Stress-free metal as an assumption in the dispersion relation of a current-carrying surface

1. Setting and conventions

A thin Ag film has [111] along its normal and one common in-plane orientation. It forms a suspended strip, held at its two ends by a stiff frame. The surface studied is one sidewall of the strip.

- x runs along the sidewall, y points out of the metal, and the metal fills y < h(x,t).
- Atoms move along the sidewall only. J is their number per time and per unit film thickness, positive along +x.
- F is the wind force per atom along x on a flat sidewall; it is proportional to the local tangential electric field.
- M is the mobility, J = M × (force), and M > 0. M′ = dM/dh′ at h′ = 0, with h′ = ∂h/∂x.
- g is the surface stiffness of the sidewall, g > 0. Ω is the atomic volume.
- Ripple: h = a exp(ikx + st), a small, k real and nonzero. Re s > 0 means growth.
- Ripple wavelength: long against the film thickness, short against the strip width. The strip is then a conducting and elastic half-plane.
- Temperature is uniform. F, M and g do not depend on strain.

Sixfold mobility: a threefold axis along the film normal repeats sidewall properties every 2π/3. Inversion adds a repeat after π. Together they give a period π/3. Model with the lowest harmonic:

M(θ) = M₀ [1 + β cos 6(φ + θ)], 0 < β < 1.

θ is the local tilt, h′ = tan θ, and φ is the angle of the mean sidewall from a mobility maximum. At θ = 0, dM/dh′ = dM/dθ, so

M′/M = −6β sin 6φ / (1 + β cos 6φ).

2. The result for unstressed metal

Electric field. Let the flat sidewall carry a field E₀ along x. The potential is V = −E₀x + V₁, with V₁ harmonic and decaying into the metal. No current crosses the sidewall:

∂V₁/∂y = −E₀h′ at y = 0.

Hence V₁ = −i(k/|k|) E₀ h exp(|k|y), and the tangential field is E₀(1 − |k|h). The wind force becomes F(1 − |k|h): weaker on crests, stronger in troughs.

Chemical potential. With surface energy alone,

μ = −Ωg h″. (1)

Flux and conservation:

J = M(h′) [F(1 − |k|h) − ∂μ/∂x], ∂h/∂t = −Ω ∂J/∂x. (2)

To first order in h:

s = ΩFM′k² − Ω²gMk⁴ + iΩFMk|k|. (3)

For M′ = 0 every ripple is a damped travelling wave. For FM′ > 0 a band of ripples grows, fastest at

k₀² = FM′/(2ΩgM). (4)

3. Where the assumption enters

It enters in (1). An atom added to the sidewall of a strained solid also brings elastic energy. For a traction-free sidewall and ends at fixed displacement,

μ = Ω(w − g h″), (5)

where w is the elastic energy density at the sidewall. On a flat sidewall w is uniform and drives no flux. A ripple modulates it. Equation (1) therefore assumes that the strip carries no stress.

4. One modulus for the (111) plane

The strip is thin, so it is in plane stress. Its in-plane compliance is a fourth-rank tensor in two dimensions and contains angular harmonics of order 0, 2 and 4 only. A threefold axis permits only multiples of 3. Order 0 survives, and the film is elastically isotropic in its plane. Young's modulus for every in-plane direction is given by

1/E = C₁₁ / [2(C₁₁ − C₁₂)(C₁₁ + 2C₁₂)] + 1/(4C₄₄). (6)

The mobility depends on φ, but E does not.

5. Elastic energy on a rippled sidewall

Let the strip have elastic strain ε₀ along x. The transverse direction is free, so the flat strip carries the uniaxial stress σ₀ = Eε₀.

The rippled sidewall has the unnormalised normal (−h′, 1). Zero traction to first order in h requires, at y = 0,

σ_xy = σ₀h′, σ_yy = 0.

Use an Airy function Φ, with σ_xx = ∂²Φ/∂y², σ_yy = ∂²Φ/∂x², σ_xy = −∂²Φ/∂x∂y for the perturbation. The biharmonic function that decays into the metal and meets both conditions is

Φ = −σ₀ h y exp(|k|y).

It gives σ_xx = −2|k|σ₀h at y = 0. The total tangential stress on the sidewall is

σ_t = σ₀(1 − 2|k|h).

No other in-plane stress component acts there in the local frame, so w = σ_t²/(2E). To first order,

w = Eε₀²/2 − 2Eε₀²|k|h. (7)

Crests are relaxed and troughs are loaded. Atoms are driven from troughs to crests, and the ripple is amplified. The sign of ε₀ drops out.

6. The corrected dispersion relation

Insert (7) into (5) and (2):

s = ΩFM′k² + 2Ω²MEε₀²|k|³ − Ω²gMk⁴ + iΩFMk|k|. (8)

The first correction is the cubic term. It is real, so the phase velocity −ΩFM|k| keeps its value.

Define the elastic wavenumber q and its ratio to k₀, for FM′ > 0:

q = 2Eε₀²/g, r = q/k₀. (9)

With u = |k|/k₀, (8) becomes

Re s = Ω²gMk₀⁴ u²(2 + ru − u²). (10)

Setting the derivative to zero gives 4 + 3ru − 4u² = 0, hence

u_max = 3r/8 + √[1 + (3r/8)²]. (11)

To first order in r:
- the fastest wavenumber rises by the fraction 3r/8;
- the largest growth rate rises by the fraction r, because the shift of the maximum does not contribute at this order.

By (4) and (9), r = 2Eε₀² √[2ΩM/(gFM′)]. The correction grows as the square of the strain and falls as the inverse square root of the wind force.

7. A changed criterion

The elastic term does not need a current. From (8), some ripple grows if FM′/(ΩgM) + q|k| − k² > 0 for some k. The last two terms have their largest sum, q²/4, at |k| = q/2. The condition for growth becomes

FM′/M > −ΩE²ε₀⁴/g. (12)

Two consequences:
- A sidewall with M′ = 0 is unstable for 0 < |k| < q. It carries growing travelling waves in that band, fastest at |k| = 3q/4.
- Reversing the current no longer guarantees smoothing. The reversed force must be at least r²/8 times the forward force that defines k₀.

8. Size in the Ag(111) strip

Elastic data. Blaschke lists, for Ag at room temperature, C₁₁ = 123.99 GPa, C₁₂ = 93.67 GPa and C₄₄ = 46.12 GPa. Equation (6) gives E = 83.4 GPa.

Strain. The strip is stress-free at first and is then cooled by 60 K to room temperature. Kaye and Laby Online lists a linear expansion of 18.9 ppm/K for Ag. The frame has an assumed expansion of 3 ppm/K. Both are taken constant over the interval. Then

ε₀ = (α_Ag − α_frame)ΔT = 0.0954 %, σ₀ = 79.6 MPa, tensile.

Remaining parameters, all assumed: Ω = 0.017 nm³, g = 1 J/m², F = 0.2 meV/µm, β = 0.2, film thickness 100 nm, strip width 100 µm.

Orientation. Take φ = −π/12, a quarter period from a mobility maximum. Then M = M₀ and M′/M = 6β = 1.20.

Unstressed result: k₀ = 1.06 µm⁻¹, a wavelength of 5.91 µm.

Elastic wavenumber: q = 0.152 µm⁻¹, hence r = 0.143.

First-order correction:
- largest growth rate: +14.3 %;
- fastest wavenumber: +5.35 %.

Full maximum of (10):
- largest growth rate: +15.5 %;
- fastest wavelength: 5.60 µm.

Other coolings, same parameters, full maximum:
- 30 K: r = 0.0357, growth rate +3.64 %, wavelength 5.83 µm.
- 90 K: r = 0.321, growth rate +38.7 %, wavelength 5.24 µm.

With stronger cooling the growth-rate maximum rises and shifts to larger |k|, and the band of growing ripples widens. The curves show Re s from (10), divided by the largest unstressed rate, for the unstressed strip and for coolings of 30 K, 60 K and 90 K. Held fixed are φ = −π/12, F = 0.2 meV/µm, g = 1 J/m², Ω = 0.017 nm³ and β = 0.2.

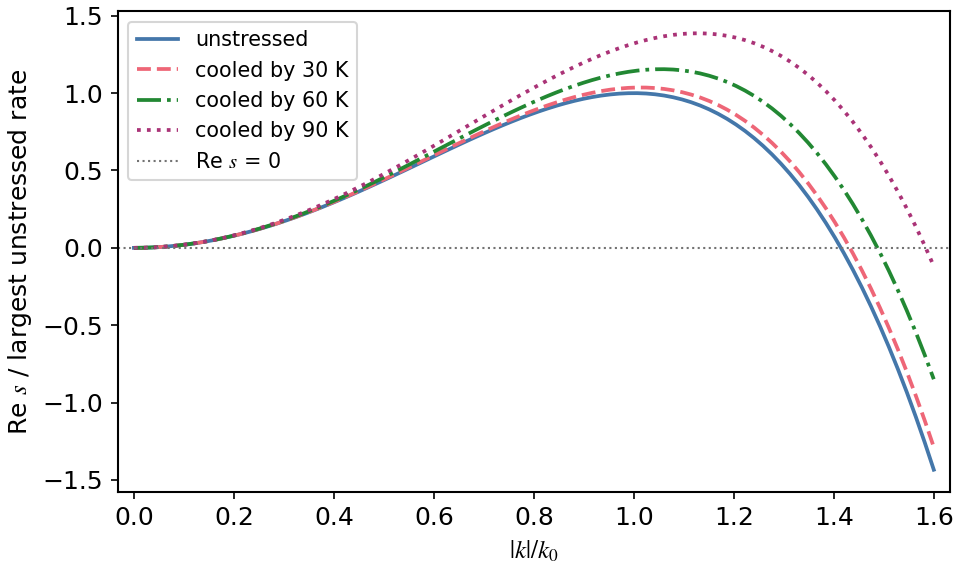

Check of the geometry. At the fastest wavenumber, |k| times the film thickness is 0.112. Across the strip width the factor exp(−|k| × width) is 5.05 × 10⁻⁴ even at |k| = q/2, the longest ripple used below.

Reversed current. The force needed to damp every ripple is r²/8 = 0.00255 of the forward value, or 5.10 × 10⁻⁴ meV/µm. In this model a reversed current of the original strength still smooths the sidewall.

Sidewall at a mobility maximum, φ = 0. Here M′ = 0 and M = M₀(1 + β). Ripples longer than 2π/q = 41.4 µm grow, fastest at 55.2 µm. Their largest growth rate, divided by the largest unstressed rate at φ = −π/12, is

(1 + β)(3/4)³(1/4) r⁴ = 5.26 × 10⁻⁵.

The instability exists without faceting by the current, but it is slower by this factor.

9. Summary

For the 60 K cooling, dropping the stress-free assumption changes the growth rate at φ = −π/12 by about the fraction r and the selected wavenumber by about 3r/8. At φ = 0 it changes the verdict itself: long ripples grow where (3) gives damping. These sizes belong to the model strip, since F, g, Ω, β and the frame expansion are assumed.